# Threshold variability from two grain orientations

A metal gate whose grains have two different work functions gives each transistor its own mixture of the two, and therefore its own threshold voltage $V_t$. For independent grains of equal area $A_g$ in a gate of area $A$, the standard deviation of $V_t$ from device to device is

$$
\sigma_{V_t}=\frac{\Delta\Phi}{q}\sqrt{p(1-p)\,\frac{A_g}{A}} ,
$$

where $\Delta\Phi$ is the difference between the work functions and $p$ and $1-p$ are the probabilities of the two orientations. We derive this in two parts. Electrostatics shows that the threshold follows the area average of the work function, and statistics then gives the variance of that average.

## 1. Conventions and premises

The elementary charge is $q>0$. Work functions are energies, so a difference $\Delta\Phi$ in eV corresponds to a voltage $\Delta\Phi/q$ with the same numerical value in volts. Permittivities are absolute. The device is a planar n-channel transistor on a p-type substrate. The gate voltage $V_G$ and the electrostatic potential $\varphi$ are both measured from the neutral substrate.

The coordinates $x,y$ lie in the gate plane. The coordinate $z$ points into the semiconductor, with $z=0$ at the interface between dielectric and semiconductor.

Two different averages appear. An overbar is the average over the gate area of **one device**,

$$
\bar f=\frac1A\int_A f(x,y)\,dx\,dy .
$$

Angle brackets $\langle f\rangle$ denote the average over an **ensemble of devices** that differ in their grain orientations and are otherwise identical. The variance is $\sigma_f^2=\langle(f-\langle f\rangle)^2\rangle$.

The premises are as follows.

- **P1. Equal areas.** The gate face touching the dielectric is tiled by $N$ whole grains, each of area $A_g$. Thus $N=A/A_g$ is an integer and is the same in every device.
- **P2. Two work functions.** Each grain has a uniform effective work function, $\Phi_1$ for orientation 1 or $\Phi_2$ for orientation 2. "Effective" means that any dipole at the interface between metal and dielectric is counted in $\Phi$. We choose the labels so that $\Delta\Phi=\Phi_1-\Phi_2>0$.
- **P3. Independent orientations.** Each grain has orientation 1 with probability $p$, where $0<p<1$, and orientation 2 with probability $1-p$, independently of all other grains.
- **P4. One conductor.** The grains are in electronic equilibrium with one another and share one Fermi level.
- **P5. Laterally uniform stack.** A charge-free dielectric of thickness $t_{ox}$ and permittivity $\varepsilon_{ox}$ lies on a depletion layer of fixed thickness $t_d$, permittivity $\varepsilon_s$ and charge density $-qN_A$, where $N_A$ is the acceptor density. The model contains no mobile charge in these layers and no sheet charge at $z=0$. The potential is zero at $z=t_d$. No electric flux crosses the side walls under the gate edges, so source and drain do not enter.
- **P6. Threshold criterion.** The threshold is the gate voltage at which the area-averaged surface potential $\bar\psi$, with $\psi=\varphi(x,y,0)$, reaches a fixed value $\psi_t>0$. We take $t_d$ to be the depletion width of a uniform gate at that surface potential, $t_d=\sqrt{2\varepsilon_s\psi_t/(qN_A)}$.

## 2. From the grain pattern to the threshold

### Step 1. The potential under each grain

A gate voltage $V_G$ puts the Fermi level of the gate an energy $qV_G$ below that of the substrate. By P4 this holds for every grain. The local vacuum level lies $\Phi(x,y)$ above the Fermi level at the gate face. In the neutral substrate it lies $\Phi_s$ above the Fermi level, where $\Phi_s$ is the substrate work function.

The vacuum level at the gate face therefore exceeds that in the neutral substrate by $-qV_G+\Phi(x,y)-\Phi_s$. An electron has potential energy $-q\varphi$, so this difference equals $-qU$, where $U$ is the potential at the top of the dielectric. Hence

$$
U(x,y)=\varphi(x,y,-t_{ox})=V_G-\frac{\Phi(x,y)-\Phi_s}{q}. \tag{1}
$$

Although the gate is one conductor, the potential it imposes on the dielectric is a patchwork. It is lower by $\Delta\Phi/q$ under grains of orientation 1 than under grains of orientation 2.

### Step 2. Averaging Poisson's equation

Within each layer the permittivity $\varepsilon$ is constant, and the potential obeys

$$
\frac{\partial^2\varphi}{\partial x^2}+\frac{\partial^2\varphi}{\partial y^2}+\frac{\partial^2\varphi}{\partial z^2}=-\frac{\rho}{\varepsilon},
$$

with $\rho=0$ in the dielectric and $\rho=-qN_A$ in the depletion layer. We average this equation over the gate area at fixed $z$. By the divergence theorem in the plane, the two lateral terms become a line integral around the gate perimeter:

$$
\int_A\left(\frac{\partial^2\varphi}{\partial x^2}+\frac{\partial^2\varphi}{\partial y^2}\right)dx\,dy=\oint\frac{\partial\varphi}{\partial \nu}\,d\ell=0 .
$$

Here $\nu$ is the outward normal, and the integral vanishes because no flux crosses the side walls (P5). The averaged potential thus obeys a one-dimensional equation,

$$
\frac{d^2\bar\varphi}{dz^2}=
\begin{cases}
0, & -t_{ox}<z<0,\\
qN_A/\varepsilon_s, & 0<z<t_d .
\end{cases} \tag{2}
$$

The boundary and interface conditions are linear, with coefficients independent of $x$ and $y$, so they can be averaged in the same way. This gives $\bar\varphi(-t_{ox})=\bar U$, $\bar\varphi(0)=\bar\psi$ and $\bar\varphi(t_d)=0$, with $\varepsilon\,d\bar\varphi/dz$ continuous at $z=0$. No condition on the grain size relative to $t_{ox}$ was needed in this step.

### Step 3. Solving the averaged problem

Integrating Eq. (2) twice and imposing the three potential values gives

$$
\bar\varphi(z)=\bar\psi+(\bar\psi-\bar U)\frac{z}{t_{ox}}\qquad(-t_{ox}\le z\le0),
$$

$$
\bar\varphi(z)=\bar\psi\left(1-\frac{z}{t_d}\right)+\frac{qN_A}{2\varepsilon_s}\,z\,(z-t_d)\qquad(0\le z\le t_d).
$$

At $z=0$ the slope is $(\bar\psi-\bar U)/t_{ox}$ on the dielectric side and $-\bar\psi/t_d-qN_At_d/(2\varepsilon_s)$ on the semiconductor side. We multiply each slope by its permittivity and equate the two. With the capacitances per area $C_{ox}=\varepsilon_{ox}/t_{ox}$ and $C_d=\varepsilon_s/t_d$, the result is

$$
C_{ox}(\bar U-\bar\psi)=C_d\,\bar\psi+\tfrac12 qN_At_d . \tag{3}
$$

### Step 4. Applying the threshold criterion

At threshold $\bar\psi=\psi_t$. The value of $t_d$ in P6 gives $C_d\psi_t=\tfrac12qN_At_d$, so the right side of Eq. (3) becomes $qN_At_d$. The area average of Eq. (1) at $V_G=V_t$ is $\bar U=V_t-(\bar\Phi-\Phi_s)/q$. Substituting it into Eq. (3) and solving for $V_t$ gives

$$
V_t=V_0+\frac{\bar\Phi}{q},\qquad V_0=\psi_t+\frac{qN_At_d}{C_{ox}}-\frac{\Phi_s}{q}. \tag{4}
$$

This is the area-averaging rule. The constant $V_0$ is the same in every device, and the grain pattern enters through the single number $\bar\Phi$. A higher mean work function raises the threshold, with slope $1/q$.

The dielectric thickness, the permittivities and the doping all sit in $V_0$. In this model they move the mean threshold and leave its spread unchanged. The reason is visible in Eq. (1): a uniform change of work function and a change of gate voltage act on the same boundary value, so one cancels the other whatever the stack beneath.

## 3. Statistics of the area average

### Step 5. Counting grains

Give grain $i$ an indicator $X_i$, equal to 1 for orientation 1 and 0 for orientation 2. By P2 its work function is $\Phi_2+\Delta\Phi\,X_i$. By P1 each grain covers the fraction $1/N$ of the gate, so

$$
\bar\Phi=\frac1N\sum_{i=1}^N(\Phi_2+\Delta\Phi\,X_i)=\Phi_2+\Delta\Phi\,\frac nN,\qquad n=\sum_{i=1}^N X_i .
$$

The integer $n$ counts the grains of orientation 1. Equation (4) becomes

$$
V_t=V_0+\frac{\Phi_2}{q}+v\,n,\qquad v=\frac{\Delta\Phi}{qN}. \tag{5}
$$

Switching one grain from orientation 2 to orientation 1 raises the threshold by the step $v$, wherever that grain lies.

### Step 6. Mean and variance of one grain

By P3, $\langle X_i\rangle=p\cdot1+(1-p)\cdot0=p$. The deviation $\delta_i=X_i-p$ has zero mean. It equals $1-p$ with probability $p$ and $-p$ with probability $1-p$, so

$$
\langle\delta_i^2\rangle=p(1-p)^2+(1-p)p^2=p(1-p). \tag{6}
$$

### Step 7. Adding the grains

Averaging is linear, so $\langle n\rangle=Np$ and $n-\langle n\rangle=\sum_i\delta_i$. Squaring and averaging gives

$$
\sigma_n^2=\sum_i\langle\delta_i^2\rangle+\sum_{i\ne j}\langle\delta_i\delta_j\rangle .
$$

For $i\neq j$, independence (P3) lets the average factorise: $\langle\delta_i\delta_j\rangle=\langle\delta_i\rangle\langle\delta_j\rangle=0$. The remaining $N$ terms are each given by Eq. (6), so

$$
\sigma_n^2=Np(1-p). \tag{7}
$$

### Step 8. The threshold spread

By Eq. (5) the mean threshold is

$$
\langle V_t\rangle=V_0+\frac{p\,\Phi_1+(1-p)\,\Phi_2}{q},
$$

and the deviation of one device from the mean is $v(n-Np)$. Its standard deviation is therefore $v\sigma_n=(\Delta\Phi/qN)\sqrt{Np(1-p)}$. Inserting $N=A/A_g$ gives the result, valid under P1 to P6:

$$
\boxed{\;\sigma_{V_t}=\frac{\Delta\Phi}{q}\sqrt{\frac{p(1-p)}{N}}=\frac{\Delta\Phi}{q}\sqrt{p(1-p)\,\frac{A_g}{A}}\;} \tag{8}
$$

The fluctuation of the count grows as $\sqrt N$, while the effect of each grain falls as $1/N$. Their product falls as $1/\sqrt N$.

## 4. Consequences

**Area scaling.** The product

$$
K=\sigma_{V_t}\sqrt A=\frac{\Delta\Phi}{q}\sqrt{p(1-p)A_g} \tag{9}
$$

is independent of the gate area. For square grains of side $d$ in a gate of length $L$ and width $W$, the spread is proportional to $d/\sqrt{LW}$. Halving the grain side has the same effect as quadrupling the gate area.

**Device pairs.** Equation (8) describes one device relative to the ensemble mean. For two devices that share no grains, the thresholds are independent and their variances add. The threshold difference of the pair has zero mean and standard deviation $\sqrt2\,\sigma_{V_t}$.

**Dependence on texture.** Since $p(1-p)=\tfrac14-(p-\tfrac12)^2$, the spread is largest for equal probabilities:

$$
\sigma_{V_t}\le\frac{\Delta\Phi}{2q\sqrt N}. \tag{10}
$$

It tends to zero as $p\to0$ or $p\to1$. Tuning the threshold through $p$ therefore changes both moments: the mean moves linearly in $p$, and the spread follows $\sqrt{p(1-p)}$.

The plot below shows Eq. (8) against $p$ for a gate 30 nm long and 30 nm wide, an assumed $\Delta\Phi$ of 0.2 eV, and square grains of side $d$ = 10, 5 and 2.5 nm. Each curve has a broad maximum at $p=\tfrac12$, of height 16.7 mV for the middle grain size, and falls steeply only when one orientation dominates. Halving the grain side halves the spread at every $p$.

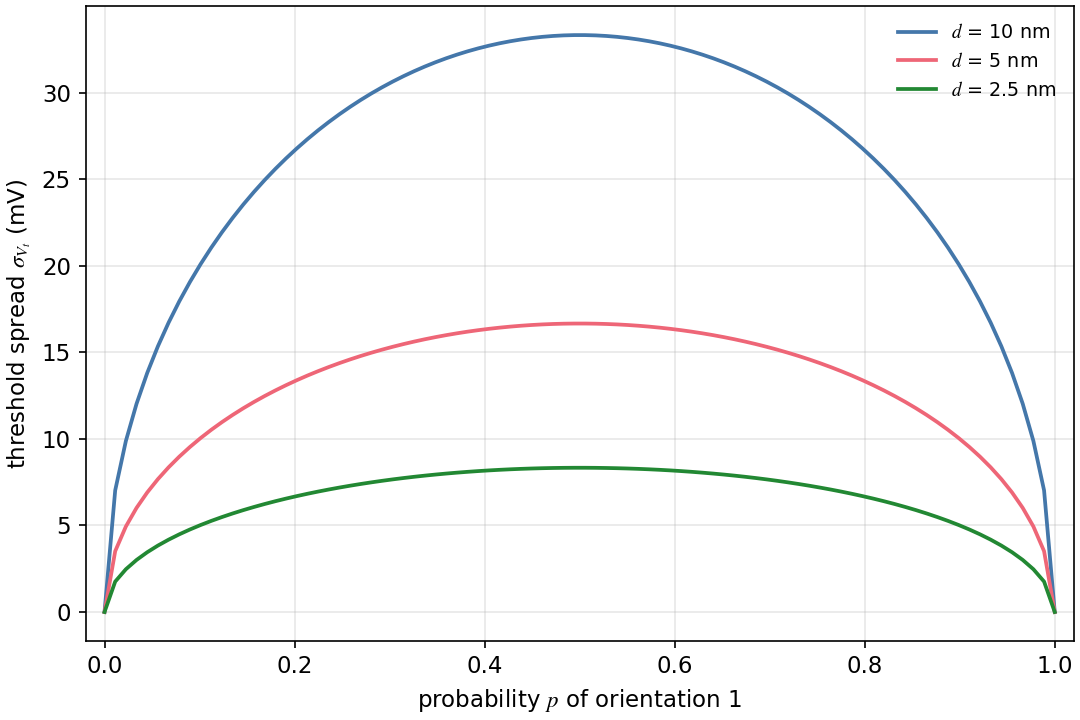

**The full distribution.** By P3, a particular pattern with $n$ grains of orientation 1 has probability $p^n(1-p)^{N-n}$. There are $\binom Nn$ such patterns, and by Eq. (5) they share one threshold. The threshold thus takes $N+1$ values, spaced by $v$, with probabilities

$$
P(n)=\binom Nn p^n(1-p)^{N-n}. \tag{11}
$$

**Asymmetry.** In the expansion of $\langle(\sum_i\delta_i)^3\rangle$, every term in which some index appears once averages to zero by independence. What remains is $N$ times $\langle\delta_i^3\rangle=p(1-p)^3-(1-p)p^3=p(1-p)(1-2p)$. Dividing by $\sigma_n^3$ gives the skewness, which is the same for $n$ and $V_t$ because $v>0$:

$$
\gamma=\frac{\langle(V_t-\langle V_t\rangle)^3\rangle}{\sigma_{V_t}^3}=\frac{1-2p}{\sqrt{Np(1-p)}}. \tag{12}
$$

It is negative when the orientation with the higher work function is the more probable one.

## 5. What equal areas and independence contribute

Equation (4) used neither P1 nor P3, so it still holds when they are relaxed. Let grain $i$ cover a fixed area $A_i$ of the gate, with weight $w_i=A_i/A$ and $\sum_iw_i=1$. Keep the probability $p$ for each grain, and define correlation coefficients $r_{ij}$ by $\langle\delta_i\delta_j\rangle=p(1-p)\,r_{ij}$, so that $r_{ii}=1$. The threshold deviation is $(\Delta\Phi/q)\sum_iw_i\delta_i$. Squaring and averaging as in Step 7 gives

$$
\sigma_{V_t}^2=\left(\frac{\Delta\Phi}{q}\right)^2p(1-p)\sum_{i,j}w_iw_j\,r_{ij}. \tag{13}
$$

**Unequal areas.** For independent grains the double sum reduces to $\sum_iw_i^2$. Let the $N$ areas have mean $A/N$ and standard deviation $cA/N$. Then $\sum_iA_i^2=N(A/N)^2(1+c^2)$, and so $\sum_iw_i^2=(1+c^2)/N$. At a fixed number of grains, unequal areas raise the spread of Eq. (8) by the factor $\sqrt{1+c^2}$.

**Correlated orientations.** For equal areas and a common correlation $r\ge0$ between all distinct grains, the double sum has $N$ diagonal terms $1/N^2$ and $N(N-1)$ off-diagonal terms $r/N^2$. The spread of Eq. (8) is multiplied by $\sqrt{1+(N-1)r}$.

**Grains cut by the gate edge.** Take independent square grains of side $d$ on a square grid, and a square gate of side $md$ with integer $m$. Shift the grid by $fd$ along $x$ and $gd$ along $y$, with $f$ and $g$ between 0 and 1. Along $x$ the gate then contains $m-1$ whole columns and two partial columns of widths $fd$ and $(1-f)d$. The squared widths add up to

$$
d^2\left[m-1+f^2+(1-f)^2\right]=d^2\left[m-2f(1-f)\right].
$$

The same holds along $y$. Each grain area inside the gate is a column width times a row height, so the sum of squared weights factorises:

$$
\sum_iw_i^2=\frac{[m-2f(1-f)]\,[m-2g(1-g)]}{m^4}.
$$

Now let $f$ and $g$ vary from device to device, uniformly and independently of each other and of the orientations. The mean threshold is the same for every shift, so the total variance is the average of Eq. (13) over the shifts. With $\int_0^1 2f(1-f)\,df=\tfrac13$, the sum of squared weights averages to $(m-\tfrac13)^2/m^4$. The aligned grid has $1/m^2$, and therefore

$$
\sigma_{V_t}^{\text{shifted}}=\left(1-\frac1{3m}\right)\sigma_{V_t}, \tag{14}
$$

where $\sigma_{V_t}$ is the value from Eq. (8). Cutting the edge grains divides the same area among more independent pieces, which lowers the spread.

## 6. Numerical illustration

Consider a model of a planar TiN gate, 30 nm long and 30 nm wide, with a grain size of 5 nm. We assume square grains with that side, aligned with the gate edges. We also assume a work-function difference $\Delta\Phi$ of 0.2 eV and a probability $p$ of 0.6 for the orientation with the higher work function. The results below belong to this model and are not measured properties of TiN.

The gate area is 900 nm² and the grain area is 25 nm², so the gate holds 36 grains. On average 21.6 of them have orientation 1. By Eq. (7), this count has a standard deviation of 2.94. By Eq. (5), each grain that switches orientation moves the threshold by 5.56 mV. The product of the last two numbers is the result of Eq. (8):

**$\sigma_{V_t}$ = 16.3 mV.**

| Quantity | Formula | Value |
|---|---|---|
| Mean threshold above that of a gate entirely of orientation 2 | $p\,\Delta\Phi/q$ | 120 mV |
| Area coefficient $K$ of one device | Eq. (9) | 490 mV nm |
| Standard deviation of the difference within a pair | $\sqrt2\,\sigma_{V_t}$ | 23.1 mV |
| Largest spread for any $p$ | Eq. (10) | 16.7 mV |
| Skewness $\gamma$ | Eq. (12) | −0.0680 |
| Spread with a randomly shifted grid, $m$ = 6 | Eq. (14) | 15.4 mV |

Equation (11) turns the spread into a fraction of devices. Take an allowed window of ±50 mV about the mean threshold. With the aligned grid, a device falls below the window if $n$ is at most 12, and above it if $n$ is at least 31. Summing $P(n)$ over these two ranges gives 0.110 % of devices below the window and 0.0657 % above it. The low-threshold tail is the larger of the two, and together they place 0.176 % of the model devices outside the window.